\section{Weibull slope of percolation with unequal defect generation}

\subsection{Model, conventions and result}

A gate stack is divided into $N$ vertical columns. Each column holds $n_1\ge 1$ cells of the interlayer and $n_2\ge 1$ cells of the high-$k$ layer. A cell is occupied once at least one defect has been generated in it, and a column is complete once all its $n_1+n_2$ cells are occupied. The stack breaks down when its first column becomes complete. Defects are permanent, and the stress is constant in time.

Layer $i=1,2$ has a time constant $T_i>0$ and a time exponent $a_i>0$. The mean number of defects generated in one of its cells up to time $t$ is
\begin{equation}
M_i(t)=\left(\frac{t}{T_i}\right)^{a_i}.
\label{eq:mean}
\end{equation}
Generation in each cell is a Poisson process with this mean, and different cells are independent. The probability that a cell is occupied is therefore
\begin{equation}
q_i(t)=1-e^{-M_i(t)},
\label{eq:occ}
\end{equation}
which tends to $M_i$ when $M_i\ll 1$.

Let $F(t)$ be the probability of breakdown up to time $t$. The cumulative hazard is $H=-\ln(1-F)$, with natural logarithms throughout, and the local Weibull slope is
\begin{equation}
b(t)=\frac{d\ln H}{d\ln t}.
\label{eq:slope}
\end{equation}
For a Weibull distribution, $H=(t/\eta)^\beta$ and $b=\beta$ at every $t$. Two abbreviations serve both derivations:
\begin{equation}
Q=M_1^{n_1}M_2^{n_2},\qquad G=n_1M_1+n_2M_2 .
\label{eq:QG}
\end{equation}
Here $G$ is the mean number of defects generated in one column.

The result for $M_1,M_2\ll 1$ is
\begin{equation}
F(t)=1-\exp\left[-N\left(\frac{t}{T_1}\right)^{a_1n_1}\left(\frac{t}{T_2}\right)^{a_2n_2}\right],
\label{eq:result}
\end{equation}
a Weibull distribution with slope and scale
\begin{equation}
\beta=a_1n_1+a_2n_2,\qquad
\eta=\left(\frac{T_1^{a_1n_1}T_2^{a_2n_2}}{N}\right)^{1/\beta}.
\label{eq:betaeta}
\end{equation}
These definitions give $NQ=(t/\eta)^\beta$. The first derivation counts occupied cells at a fixed time. The second follows the filling of a column in time and obtains the hazard rate.

\subsection{First derivation: occupation at a fixed time}

Because defects are permanent, breakdown has occurred by time $t$ if and only if at least one column is complete at time $t$. It is thus sufficient to know the occupation of the cells at that one time. Independence of the cells gives the probability that a given column is complete,
\begin{equation}
p=q_1^{n_1}q_2^{n_2}.
\label{eq:column}
\end{equation}
The columns share no cells, so they are independent as well. The stack survives if all $N$ columns are incomplete:
\begin{equation}
1-F=(1-p)^N,\qquad H=-N\ln(1-p).
\label{eq:binomial}
\end{equation}

The small-occupation form follows from bounds on $q_i$ and on the logarithm. Writing
\begin{equation}
q_i=\int_0^{M_i}e^{-u}\,du
\end{equation}
shows that $M_ie^{-M_i}\le q_i\le M_i$, since the integrand lies between $e^{-M_i}$ and 1. Multiplication over the cells of one column gives
\begin{equation}
e^{-G}Q\le p\le Q .
\label{eq:pbounds}
\end{equation}
Similarly,
\begin{equation}
-\ln(1-p)=\int_0^p\frac{du}{1-u}
\end{equation}
lies between $p$ and $p/(1-p)$. For $Q<1$ the two sets of bounds combine to
\begin{equation}
e^{-G}\le\frac{H}{NQ}\le\frac{1}{1-Q}.
\label{eq:Hbounds}
\end{equation}
Both outer expressions tend to 1 when $M_1$ and $M_2$ tend to zero, and neither contains $N$. Hence $H\to NQ$ in relative terms, which is Eq.~\eqref{eq:result}.

Small cell occupation does not require small $F$. Set $t=x\eta$ with fixed $x>0$ and let $N$ grow with $T_i$, $a_i$ and $n_i$ fixed. By Eq.~\eqref{eq:betaeta}, $\eta$ is proportional to $N^{-1/\beta}$, so $M_1$, $M_2$, $G$ and $Q$ tend to zero. The product $NQ=x^\beta$ stays fixed. Equation~\eqref{eq:Hbounds} then yields
\begin{equation}
\lim_{N\to\infty}F(x\eta)=1-e^{-x^\beta}.
\label{eq:limit}
\end{equation}
The Weibull form therefore covers any fixed failure fraction between 0 and 1 once $N$ is large enough.

Bounds on a function do not bound its derivative, so the slope needs a separate step. From $t\,dM_i/dt=a_iM_i$ and Eq.~\eqref{eq:occ},
\begin{equation}
\frac{d\ln q_i}{d\ln t}=\frac{a_iM_ie^{-M_i}}{1-e^{-M_i}}=\frac{a_iM_i}{e^{M_i}-1}.
\end{equation}
Differentiation of Eq.~\eqref{eq:binomial} then gives
\begin{equation}
b=\left[\frac{a_1n_1M_1}{e^{M_1}-1}+\frac{a_2n_2M_2}{e^{M_2}-1}\right]
\frac{p}{(1-p)[-\ln(1-p)]}.
\label{eq:fullslope}
\end{equation}
The last factor lies between 1 and $1/(1-p)$, by the bounds on the logarithm. For the bracket, consider
\begin{equation}
f(y)=y-\left(1-\frac{y}{2}\right)(e^y-1),\qquad y\ge 0.
\end{equation}
Both $f$ and $f'$ vanish at $y=0$, and $f''=ye^y/2\ge 0$, so $f\ge 0$. Together with $e^y-1\ge y$ this means that $y/(e^y-1)$ lies between $1-y/2$ and 1 for $y>0$. Consequently
\begin{equation}
\beta-\frac{a_1n_1M_1+a_2n_2M_2}{2}\le b\le\frac{\beta}{1-p}.
\label{eq:slopebounds}
\end{equation}
As the cell occupations tend to zero, $b$ tends to $a_1n_1+a_2n_2$. This completes the first derivation.

\subsection{Second derivation: kinetics of column completion}

Let $P_{k_1k_2}(t)$ be the probability that a column has $k_1$ occupied interlayer cells and $k_2$ occupied high-$k$ cells. An empty cell of layer $i$ becomes occupied at the rate
\begin{equation}
r_i=\frac{dM_i}{dt}=\frac{a_iM_i}{t}.
\label{eq:rate}
\end{equation}
The time integral of $r_i$ from zero is $M_i$, which is finite also for $a_i<1$. The state probabilities obey the master equation
\begin{equation}
\begin{split}
\frac{dP_{k_1k_2}}{dt}={}&(n_1-k_1+1)r_1P_{k_1-1,k_2}+(n_2-k_2+1)r_2P_{k_1,k_2-1}\\
&-[(n_1-k_1)r_1+(n_2-k_2)r_2]P_{k_1k_2},
\end{split}
\label{eq:master}
\end{equation}
with $P_{00}(0)=1$, all other states empty at $t=0$, and terms with a negative index equal to zero. The first line feeds the state, and the second line empties it.

Define $L_{k_1k_2}$ as the solution of the feeding part alone, with $L_{00}=1$ and all other $L_{k_1k_2}$ zero at $t=0$. It is
\begin{equation}
L_{k_1k_2}=\binom{n_1}{k_1}\binom{n_2}{k_2}M_1^{k_1}M_2^{k_2}.
\label{eq:lead}
\end{equation}
To verify this, differentiate Eq.~\eqref{eq:lead} and use
\begin{equation}
k_i\binom{n_i}{k_i}=(n_i-k_i+1)\binom{n_i}{k_i-1}.
\end{equation}
The two terms of the derivative become the two feeding terms.

The function $L$ bounds $P$ from both sides. Dropping the loss gives an upper bound on the derivative of $P_{k_1k_2}$. Since $P_{00}\le 1=L_{00}$, induction on $k_1+k_2$ gives $P_{k_1k_2}\le L_{k_1k_2}$. For the lower bound, set $R_{k_1k_2}=e^GP_{k_1k_2}$. Because $dG/dt=n_1r_1+n_2r_2$, the equation for $R$ has the same feeding terms, while the loss turns into the gain $(k_1r_1+k_2r_2)R_{k_1k_2}\ge 0$. The empty column has $P_{00}=e^{-G}$, hence $R_{00}=1$. The same induction gives $R_{k_1k_2}\ge L_{k_1k_2}$. Altogether,
\begin{equation}
e^{-G}L_{k_1k_2}\le P_{k_1k_2}\le L_{k_1k_2}.
\label{eq:kinbounds}
\end{equation}

A column is completed from one of two states: either one interlayer cell or one high-$k$ cell is still empty. The probability flux into the complete state is
\begin{equation}
J=r_1P_{n_1-1,n_2}+r_2P_{n_1,n_2-1}.
\label{eq:flux}
\end{equation}
Inserting $L$ for $P$ gives the leading flux
\begin{equation}
\begin{split}
J_0&=n_1r_1M_1^{n_1-1}M_2^{n_2}+n_2r_2M_1^{n_1}M_2^{n_2-1}\\
&=(a_1n_1+a_2n_2)\frac{Q}{t}=\frac{\beta Q}{t}.
\end{split}
\label{eq:leadflux}
\end{equation}
The sum $a_1n_1+a_2n_2$ thus arises from the two ways of placing the last defect. By Eq.~\eqref{eq:kinbounds}, $J$ lies between $e^{-G}J_0$ and $J_0$.

The probability that a column is complete is $P_{n_1n_2}$, which is at most $L_{n_1n_2}=Q$. A column known to be incomplete is completed at the conditional rate $J/(1-P_{n_1n_2})$. In a surviving stack all $N$ independent columns are incomplete, so their rates add up to the hazard rate
\begin{equation}
h=\frac{NJ}{1-P_{n_1n_2}}.
\end{equation}
For $Q<1$,
\begin{equation}
e^{-G}h_0\le h\le\frac{h_0}{1-Q},\qquad
h_0=\frac{N\beta Q}{t}=\frac{\beta}{t}\left(\frac{t}{\eta}\right)^\beta .
\label{eq:hazard}
\end{equation}
The rate $h_0$ is the hazard rate of a Weibull distribution with slope $\beta$ and scale $\eta$.

Survival follows from $dF/dt=h(1-F)$ with $F(0)=0$, so $H$ is the time integral of $h$. The integral of $h_0$ from 0 to $t$ is $(t/\eta)^\beta=NQ$. Since $G$ and $Q$ increase with time, their values at the upper limit bound the factors in Eq.~\eqref{eq:hazard} throughout the integral, and
\begin{equation}
e^{-G}NQ\le H\le\frac{NQ}{1-Q}.
\end{equation}
When $M_1$ and $M_2$ tend to zero, $H/(NQ)$ tends to 1, and Eq.~\eqref{eq:result} is recovered. The slope follows from $b=th/H$:
\begin{equation}
\beta e^{-G}(1-Q)\le b\le\frac{\beta e^G}{1-Q}.
\label{eq:kinslope}
\end{equation}
It tends to $\beta$ in the same limit. This completes the second derivation, in which neither the product in Eq.~\eqref{eq:column} nor the binomial survival in Eq.~\eqref{eq:binomial} was used.

The leading flux also tells where the completing defect falls. The interlayer term in Eq.~\eqref{eq:leadflux} divided by the sum is
\begin{equation}
w_1=\frac{a_1n_1}{a_1n_1+a_2n_2}.
\label{eq:last}
\end{equation}
This probability does not contain $T_1$ or $T_2$. With a longer $T_1$, an empty interlayer cell is filled at a lower rate $r_1$, which is proportional to $M_1$. When a single cell of the column is still empty, however, it is more often an interlayer cell, since $L_{n_1-1,n_2}/L_{n_1,n_2-1}=n_1M_2/(n_2M_1)$. The two effects cancel in the flux ratio.

\subsection{Two SiO$_2$ cells and four HfO$_2$ cells}

Consider a model stack with $n_1=2$ cells in its SiO$_2$ interlayer, $n_2=4$ cells in its HfO$_2$ layer, and equal exponents $a_1=a_2=a$. Equation~\eqref{eq:betaeta} reduces to
\begin{equation}
\beta=6a,\qquad
\eta=T_1\left(\frac{T_2}{T_1}\right)^{2/3}N^{-1/(6a)}.
\label{eq:six}
\end{equation}
Unequal time constants leave the slope unchanged and enter the scale through the geometric mean $T_1^{1/3}T_2^{2/3}$. A uniform stack of six cells with this mean as its time constant has the same leading distribution. The slope alone therefore contains no information on $T_1/T_2$, and even the complete leading distribution determines the product $T_1T_2^2$ but not its two factors. By Eq.~\eqref{eq:last}, the completing defect lies in the interlayer with probability $1/3$.

For a numerical case, take the assumed model parameters $a=$ 0.4, $N=$ 10¹⁰, $T_1=$ 10⁹ s and $T_2=$ 10⁸ s. They give $\beta=$ 2.40 and $\eta=$ 1.47 × 10⁴ s. At $t=\eta$ the mean defect numbers per cell are $M_1=$ 0.0117 and $M_2=$ 0.0293. The local slope from Eq.~\eqref{eq:fullslope} is 2.372 at this time, below the limiting value $\beta$. The lower bound in Eq.~\eqref{eq:slopebounds} moves towards $\beta$ at earlier times, because $M_1$ and $M_2$ decrease.

How many columns does the stack need for its slope at $t=\eta$ to come close to $\beta$? The plot shows $b(\eta)$ against $N$ for fixed $a=$ 0.4, $T_1=$ 10⁹ s and $T_2=$ 10⁸ s, with the last factor of Eq.~\eqref{eq:fullslope} set to 1, which it exceeds by at most $1/(N-1)$ at this time. The slope approaches $\beta$ slowly from below, and at the assumed $N$ it is still 1.2% smaller.

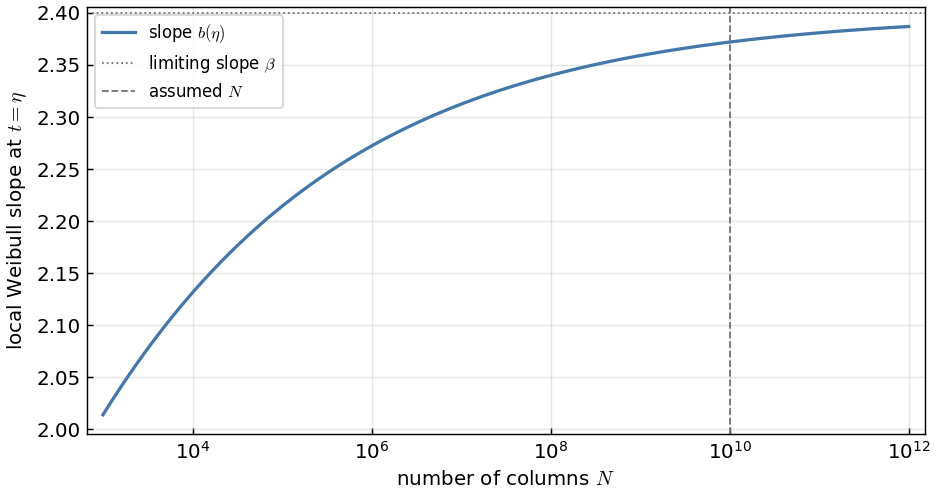

The scale can be checked in the same way. In the model without the small-occupation limit, $F=1-1/e$ is reached when $H=1$, or
\begin{equation}
p(t)=1-e^{-1/N}.
\label{eq:scale}
\end{equation}
The solution is $t=$ 1.030 $\eta$. The limiting formula thus places this time slightly early for the assumed parameters.

A lifetime at failure fraction $F$ follows by inverting the Weibull law:
\begin{equation}
t_F=\eta[-\ln(1-F)]^{1/\beta}.
\label{eq:life}
\end{equation}
For $F=$ 0.0001, the model gives $t_F=$ 316 s. At fixed cell size, a hundredfold larger area means a hundredfold larger $N$ and divides $\eta$ and $t_F$ by 6.81. A tenfold shorter $T_1$ divides both by 2.15, whereas a tenfold shorter $T_2$ divides them by 4.64. The high-$k$ layer has the stronger influence because it contributes four of the six cells.

Replacing the two occupations by their arithmetic mean over the column changes the result. That replacement puts $[(M_1+2M_2)/3]^6$ in place of $M_1^2M_2^4$. The inequality of arithmetic and geometric means makes the new value larger whenever $M_1\ne M_2$. For the assumed parameters the cumulative hazard is multiplied by 1.65, and the scale is divided by 1.23. With equal exponents the ratio is independent of time, so the slope remains $6a$ and does not reveal the error in the scale.

\subsection{What each route assumes}

Both routes assume permanent defects, breakdown at the first complete column, independent columns of identical composition, and power-law generation at constant stress. Both reach the Weibull form in the limit of small $M_1$ and $M_2$. They differ in what they require of the cells within a column.

The first route requires the occupation probabilities at one time and the independence of the cells at that time. It needs no rate for an empty cell and no Markov property. The Poisson form in Eq.~\eqref{eq:occ} can be replaced by another law. If, for instance, $q_i=M_i$ for $M_i<1$, then $p=Q$, and
\begin{equation}
H=-N\ln(1-Q)
\end{equation}
has the same limit and the same limiting slope.

The second route requires transition rates that depend on the present state of the column. As written, these rates are equal for all empty cells of one layer, and they do not depend on the occupation of neighbouring cells. This last condition can be relaxed. Let all rates in a column with $k=k_1+k_2$ occupied cells be multiplied by a constant $g_k>0$. Each feeding step then carries one such factor, and Eq.~\eqref{eq:lead} is multiplied by the product of $g_0$ to $g_{k-1}$. With
\begin{equation}
\Gamma=\prod_{k=0}^{n_1+n_2-1}g_k ,
\label{eq:gamma}
\end{equation}
the leading flux becomes $\Gamma\beta Q/t$. The induction for the lower bound holds with $G$ replaced by $g_*G$, where $g_*$ is the largest $g_k$. The upper bounds hold with $Q$ replaced by $\Gamma Q$, for $\Gamma Q<1$. Hence
\begin{equation}
H\to\Gamma N\left(\frac{t}{T_1}\right)^{a_1n_1}\left(\frac{t}{T_2}\right)^{a_2n_2}.
\label{eq:corr}
\end{equation}
The slope is still $a_1n_1+a_2n_2$, while the scale is multiplied by $\Gamma^{-1/\beta}$. The cells of a column are no longer independent when the $g_k$ differ, so the product in Eq.~\eqref{eq:column} does not supply this extension. The first route thus admits other occupation laws for independent cells, and the second admits generation that depends on the defects already present in the column.